# A groove floor whose growth rate depends on its width

## Where the assumption enters

**Student:** Take a groove in InP with a (001) floor between two $\{111\}$ walls. The survival criterion compares three growth rates and tells me whether the floor vanishes. It contains no length, so it gives the same verdict for a wide floor and for one that has almost closed. What entitles it to do that?

**Lecturer:** One assumption does, and deriving the criterion will locate it. Let the crystal be uniform along one direction, and work in the cross-section perpendicular to it. Each facet stays flat and keeps its orientation. Facet $i$ lies on the line $\mathbf n_i\cdot(x,y)=h_i$, with the unit normal $\mathbf n_i$ pointing from the solid into the vapour, and its growth rate is $v_i=dh_i/dt$.

Facet 2, of width $L$, lies along $x$, with facet 1 on its left and facet 3 on its right. The normal turns by $a$ from 1 to 2 and by $b$ from 2 to 3, with both angles positive and $a+b<\pi$. Put $\sigma=+1$ for a convex crystal and $\sigma=-1$ for a groove. Then

$$\mathbf n_1=(-\sigma\sin a,\ \cos a),\qquad \mathbf n_2=(0,1),\qquad \mathbf n_3=(\sigma\sin b,\ \cos b).$$

Setting $y=h_2$ in the equations of the two neighbours puts the left corner at $x=-\sigma(h_1-h_2\cos a)/\sin a$ and the right corner at $x=\sigma(h_3-h_2\cos b)/\sin b$. Their difference is

$$L=\sigma\,\frac{h_1\sin b+h_3\sin a-h_2\sin(a+b)}{\sin a\,\sin b},\tag{1}$$

and its time derivative is

$$\frac{dL}{dt}=\sigma\,\frac{v_1\sin b+v_3\sin a-v_2\sin(a+b)}{\sin a\,\sin b}.\tag{2}$$

On a convex crystal facet 2 therefore shrinks if $v_2\sin(a+b)>v_1\sin b+v_3\sin a$. In a groove it shrinks if the inequality is reversed.

**Student:** So in a groove the slow facet vanishes. Does that mean the floor is safe if it outgrows the walls?

**Lecturer:** No, because the comparison carries a geometric weight. Let the groove run along $[1\bar10]$, with walls $(111)$ and $(\bar1\bar11)$. The twofold axis along $[001]$ of the zinc-blende structure carries one wall into the other, so they share a rate $v_w$. Both angles equal $\theta$, with $\cos\theta=1/\sqrt3$, or 54.7 degrees. Equation (2) becomes

$$\frac{dL}{dt}=2\cot\theta\left(v_2-\frac{v_w}{\cos\theta}\right).\tag{3}$$

Here $v_w/\cos\theta$ is the speed at which the intersection of the two extended walls rises. The floor shrinks if $v_2<\sqrt3\,v_w$, which includes floors that grow faster than their walls.

**Student:** I still see no assumption about the rates. Equation (2) follows from (1) whatever they do.

**Lecturer:** It does, at each instant. The assumption enters between "shrinks" and "vanishes": we take each rate to be a constant, fixed by the orientation and the vapour and *independent of the facet's width*. Call that constant $v_0$ for (001), and define

$$r=\frac{v_w}{v_0\cos\theta},\qquad u=2v_0(r-1)\cot\theta.\tag{4}$$

For $r>1$, the case I take from here on, equation (3) integrates to $L=L_0-ut$. A floor of initial width $L_0$ then vanishes at $t_0=L_0/u$. To get there we have used one value of $v_2$ for all widths between $L_0$ and zero. I shall drop that assumption by including the surface free energy.

## Why the width matters

**Student:** The floor has the same atomic structure whether it is wide or narrow. Why should a layer added to it cost anything different?

**Lecturer:** Because adding the layer moves the corners, and that changes the areas of three facets. Give facet $i$ a constant free energy $\gamma_i$ per unit area. Take the crystal to be unstrained and at a uniform temperature $T$, and let the corners have constant energies.

Advance facet 2 by $\delta h$ with $h_1$ and $h_3$ fixed. Each corner slides along a neighbour, so facet 1 changes in width by $\sigma\,\delta h/\sin a$ and facet 3 by $\sigma\,\delta h/\sin b$. By (1), facet 2 changes by $-\sigma\,\delta h\sin(a+b)/(\sin a\sin b)$. The surface free energy per unit length of the crystal changes by $\sigma\Lambda\,\delta h$, where

$$\Lambda=\frac{\gamma_1\sin b+\gamma_3\sin a-\gamma_2\sin(a+b)}{\sin a\,\sin b}.\tag{5}$$

This change does not depend on $L$, but the amount of material does. With a volume $\Omega$ per formula unit, the layer holds $L\,\delta h/\Omega$ formula units per unit length. Dividing the first quantity by the second gives the chemical potential of the facet, measured from that of the bulk crystal:

$$\mu_2=\sigma\,\frac{\Omega\Lambda}{L}.\tag{6}$$

This is the Gibbs–Thomson shift for a flat facet.

**Student:** But a rising floor gets wider, so it creates surface. How can you know the sign of the total?

**Lecturer:** It also covers part of both walls, and the sign depends on the balance. With $\gamma_0$ for (001) and $\gamma_w$ for the walls, equation (5) gives

$$\Lambda=\frac{2(\gamma_w-\gamma_0\cos\theta)}{\sin\theta}.$$

I take $\gamma_w>\gamma_0\cos\theta$ as a premise, so $\Lambda>0$. To see its meaning, fill the tip of a sharp V up to a floor of width $L$. That replaces a total wall width $L/\cos\theta$ by a floor width $L$, and under my premise the surface free energy falls. The floor then has $\mu_2<0$, and material is bound to it more strongly the narrower it is.

**Student:** Then the walls need a shift too. You can't correct one side of the inequality and leave the other alone.

**Lecturer:** Their shift depends on what lies at their upper ends, so I have to specify that. Let the groove be a single unmasked one in a (001) wafer, with terraces of unlimited width on both sides. Each wall then runs between two parallel facets of the same kind. Advancing a wall leaves its own width unchanged, narrows the floor, and widens the terrace by the same amount. The surface free energy stays the same, so the wall has $\mu_w=0$. The terraces have no shift either, because a finite energy change is divided by an unlimited width. In this geometry the whole correction sits on the floor.

## The first correction

**Student:** A chemical potential is not a growth rate. You need a kinetic law before you can put it into (2).

**Lecturer:** Here are the premises for one. The vapour is steady and has the same composition throughout the groove. Each facet exchanges material with the vapour, and none passes along the surface between facets. The attachment flux is independent of $\mu_i$, and the detachment flux is proportional to $\exp(\mu_i/k_BT)$, with $k_B$ the Boltzmann constant.

Let $\Delta\mu>0$ be the chemical potential of the vapour per formula unit of InP, again measured from the bulk crystal, and let $S=\exp(\Delta\mu/k_BT)$ be the saturation ratio. The two fluxes have to cancel when $\mu_i=\Delta\mu$, so

$$v_i=K_i\left[S-\exp\!\left(\frac{\mu_i}{k_BT}\right)\right],\tag{7}$$

where $K_i$ is a kinetic coefficient that depends on orientation. A facet without a shift grows at $\bar v_i=K_i(S-1)$. These are the constants we used before, $v_0$ and $v_w$ in the groove. Inserting (6) gives

$$v_2=\bar v_2\left[1+\frac{1-e^{\sigma\lambda/L}}{S-1}\right],\qquad \lambda=\frac{\Omega\Lambda}{k_BT}.\tag{8}$$

For $L\gg\lambda$ we expand the exponential to first order:

$$v_2\simeq\bar v_2\left(1-\sigma\,\frac{\ell}{L}\right),\qquad \ell=\frac{\lambda}{S-1}.\tag{9}$$

So the criterion acquires the length you were missing. In a groove whose walls have no shift, facet 2 shrinks, to this order, if

$$\bar v_2\left(1+\frac{\ell}{L}\right)\sin(a+b)<\bar v_1\sin b+\bar v_3\sin a.$$

**Student:** The correction in (9) changes sign with $\sigma$. Does it rescue the facet in one geometry and hasten its end in the other?

**Lecturer:** Equation (2) carries a second factor of $\sigma$, and $\sigma^2=1$. For neighbours without a shift we get

$$\frac{dL}{dt}\simeq\left(\frac{dL}{dt}\right)_{0}+\bar v_2\,(\cot a+\cot b)\,\frac{\ell}{L},\tag{10}$$

where the first term is (2) evaluated with the constant rates. Since $a+b<\pi$, the sum of cotangents is positive. With $\Lambda>0$ a narrow convex facet is slowed and a narrow floor is accelerated, and in both cases the change opposes shrinking.

For our groove, equations (3), (4) and (9) give

$$\frac{dL}{dt}\simeq-u\left(1-\frac{L_s}{L}\right),\qquad L_s=\frac{\ell}{r-1}=\frac{\lambda}{(r-1)(S-1)}.\tag{11}$$

The closing rate is reduced by the fraction $L_s/L$ and falls to zero at $L=L_s$. For $L_0>L_s$, separating the variables gives

$$ut=L_0-L+L_s\ln\frac{L_0-L_s}{L-L_s}.\tag{12}$$

The first two terms on the right are the constant-rate result, and the logarithm is the delay. It diverges as $L$ approaches $L_s$, so at this order the floor tends to a finite width instead of vanishing.

## Can the first order be trusted?

**Student:** I object. At $L_s$ your correction is as large as the term it corrects. You can't stop an expansion at first order and then trust it where it cancels the zeroth order.

**Lecturer:** The expansion parameter is $z=\lambda/L$. The term being cancelled is the difference of two speeds in (3), and it can be small without $z$ being large. For $z>0$, Taylor's theorem gives

$$z-\frac{z^2}{2}<1-e^{-z}<z.$$

The first-order term thus overestimates the extra growth rate of the floor, by less than a fraction $z/2$ of itself. At $L=L_s$ the parameter $z$ equals

$$q=(r-1)(S-1),$$

so (11) holds down to its stationary width provided $q\ll1$.

We can also keep the whole exponential. Equations (3) and (8) give

$$\frac{dL}{dt}=-u\left[1-\frac{1-e^{-\lambda/L}}{q}\right].\tag{13}$$

For $0<q<1$ the bracket vanishes at

$$L_*=-\frac{\lambda}{\ln(1-q)}=L_s-\frac{\lambda}{2}+O(\lambda q).\tag{14}$$

The bracket increases with $L$. A floor wider than $L_*$ therefore shrinks and a narrower one widens, so the stationary width is stable.

**Student:** And for $q>1$? Your logarithm has no real value there, although (11) still offers a stationary width.

**Lecturer:** There the first order gives the wrong verdict. Since $1-e^{-\lambda/L}<1$, the bracket in (13) stays between $1-1/q$ and 1. Treating $L$ as continuous down to zero, we find that the floor, provided its walls last long enough, closes at the finite time

$$t_f=\frac1u\int_0^{L_0}\frac{dL}{1-(1-e^{-\lambda/L})/q},\qquad t_0<t_f<\frac{q}{q-1}\,t_0.\tag{15}$$

The reason lies in (7), where the shift acts on detachment. Even with detachment fully suppressed, the floor grows no faster than $K_2S=v_0S/(S-1)$. To hold its width it has to reach $v_w/\cos\theta=rv_0$. It can do so at a finite width if

$$S<S_{\max}=\frac{r}{r-1},\tag{16}$$

which is the condition $q<1$ written differently.

**Student:** There is another problem. Your floor now grows faster than the terraces, so the groove gets shallower. A stationary width means little if the walls have gone.

**Lecturer:** Then we follow the depth $D$ as well. The mouth of the groove has width $W=L+2D\cot\theta$. It is the distance between the walls at terrace level, and the terraces rise at $v_0$. Equation (3) therefore applies to $W$ with $v_0$ in place of $v_2$, which gives $W=W_0-ut$ whatever the floor does. Solving for the depth, with initial value $D_0$, gives

$$D=D_0-\frac{\tan\theta}{2}\,\bigl[L-(L_0-ut)\bigr].\tag{17}$$

The loss of depth is proportional to the excess of the floor width over the constant-rate prediction. Because $L\le L_0$ for a shrinking floor, the walls last at least until

$$t_w=\frac{2D_0\cot\theta}{u},$$

and our equations apply up to that time unless the floor closes first. For $q<1$ and $L_0>L_*$ the floor stays wider than $L_*$ while the mouth keeps narrowing, so $W$ eventually meets $L$. The walls then vanish and the floor merges with the terraces. That is what survival means here: the floor outlasts its walls.

## The size of the correction

**Student:** Now give me numbers for the InP groove. I suspect that $\lambda$ is too short to matter.

**Lecturer:** From InP I take the zinc-blende geometry. The energies, the volume, the rates and the saturation ratio are assumed parameters, so the results belong to this model of the groove and are not properties of the material.

Let the groove start with $L_0=$ 500 nm and $D_0=$ 1000 nm, at $T=$ 900 K. Assume $\gamma_0=$ 1.0 J/m², $\gamma_w=$ 0.9 J/m² and $\Omega=$ 0.05 nm³. Assume also $v_0=$ 1.0 nm/s, $v_w=$ 0.7 nm/s and $S=$ 1.2.

The floor is faster than the walls, yet $r=$ 1.212 exceeds 1. With constant rates it closes at $u=$ 0.300 nm/s and vanishes at $t_0=$ 1664 s. The walls last at least until $t_w=$ 4707 s, which is later than any other time I shall quote. The surface energies give $\Lambda=$ 0.790 J/m², and hence $\lambda=$ 3.18 nm.

**Student:** Then $\lambda/L_0$ is 0.636 %. That is less than one percent, as I suspected.

**Lecturer:** That ratio is the first-order fractional change in the detachment flux, and two subtractions amplify it. First, the growth rate is attachment minus detachment, which brings in the factor $1/(S-1)$. We get $\ell=$ 15.9 nm, so the floor initially grows 3.18 % faster than the terraces. The ratio $v_w/v_0$ above which it shrinks moves from 0.577 to 0.596.

Second, the closing rate is the difference of the two speeds in (3), which brings in $1/(r-1)=$ 4.71. We get $L_s=$ 74.9 nm, so the initial closing rate falls by 15.0 %, to 0.255 nm/s. By the Taylor bound, these two corrections are overestimated by less than 0.318 % of their own size.

**Student:** That is at the start. How far apart do the predictions drift as the floor narrows?

**Lecturer:** With constant rates the floor reaches half its initial width after 832 s. Equation (12) gives 1053 s, and numerical integration of (13) gives 1052 s.

At $t_0$, when the uncorrected criterion says the floor is gone, solving (12) leaves it 140 nm wide. By (17) the groove has then lost 99 nm of its depth. The width goes on toward $L_*=$ 73.2 nm, which lies 1.6 nm below the first-order value. That gap is close to $\lambda/2$, as (14) requires.

**Student:** You assumed a vapour close to saturation, though. The effect should weaken if I raise $S$.

**Lecturer:** It does. Take three more assumed values of $S$, and rescale the $K_i$ so that $v_0$ and $v_w$ stay fixed. The uncorrected criterion then makes the same prediction in all four cases.

| $S$ | $q$ | $\ell/L_0$ (%) | $L_s/L_0$ (%) | $L_s$ (nm) | $L_*$ (nm) |
|---|---|---|---|---|---|
| 1.2 | 0.0425 | 3.18 | 15.0 | 74.9 | 73.2 |
| 2 | 0.212 | 0.636 | 2.99 | 15.0 | 13.3 |
| 4 | 0.637 | 0.212 | 0.998 | 4.99 | 3.14 |
| 10 | 1.91 | 0.0707 | 0.333 | 1.66 | none |

The third and fourth columns are the first-order changes in the initial growth rate and closing rate. The ratio $L_s/L_*$ grows as $q$ approaches 1, and the stationary width disappears at $S_{\max}=$ 5.71. In the last row $L_s$ is smaller than $\lambda$, so it lies outside the range of the expansion that produced it. There the floor does close, and (15) gives $t_f=$ 1701 s, later than $t_0$ by 2.2 %.

**Student:** So the same two growth rates, measured on broad facets, can describe a floor that vanishes or one that survives.

**Lecturer:** Yes. For flat facets in a single unmasked groove, with $\Lambda>0$ and the rate law (7), a stationary width $L_*$ exists for $1<r<S/(S-1)$. In this range a floor with $L_0>L_*$ shrinks, as the uncorrected criterion says, but it stays wider than $L_*$ and outlasts its walls.

The saturation ratio $S$ runs in the plot from near saturation to just below $S_{\max}=$ 5.71, and the stationary widths from (11) and (14) are drawn with $r=$ 1.212 and $\lambda=$ 3.18 nm held fixed. Both fall as $S$ rises, and the first-order $L_s$ stays close to $L_*$ while they are large compared with $\lambda$. Near $S_{\max}$ they part: $L_s$ approaches $\lambda$, whereas $L_*$ drops toward zero.

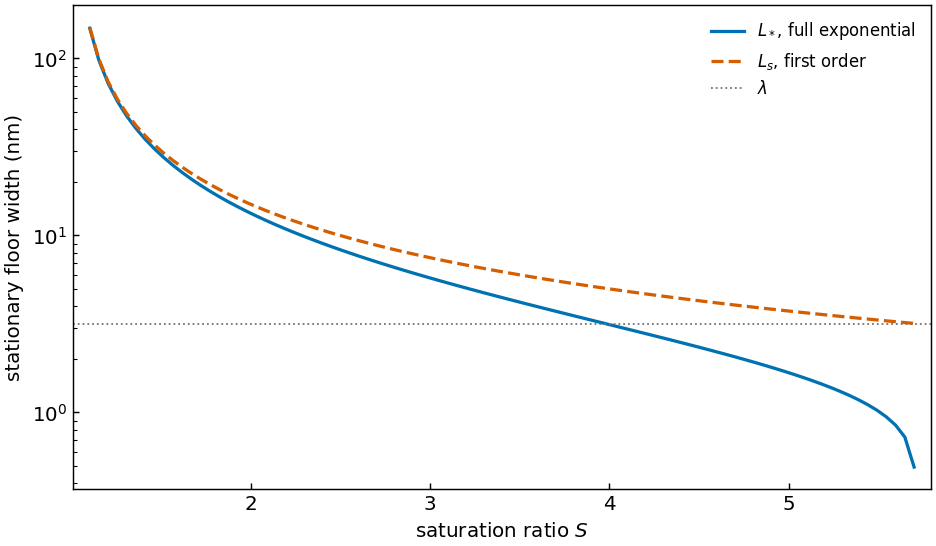

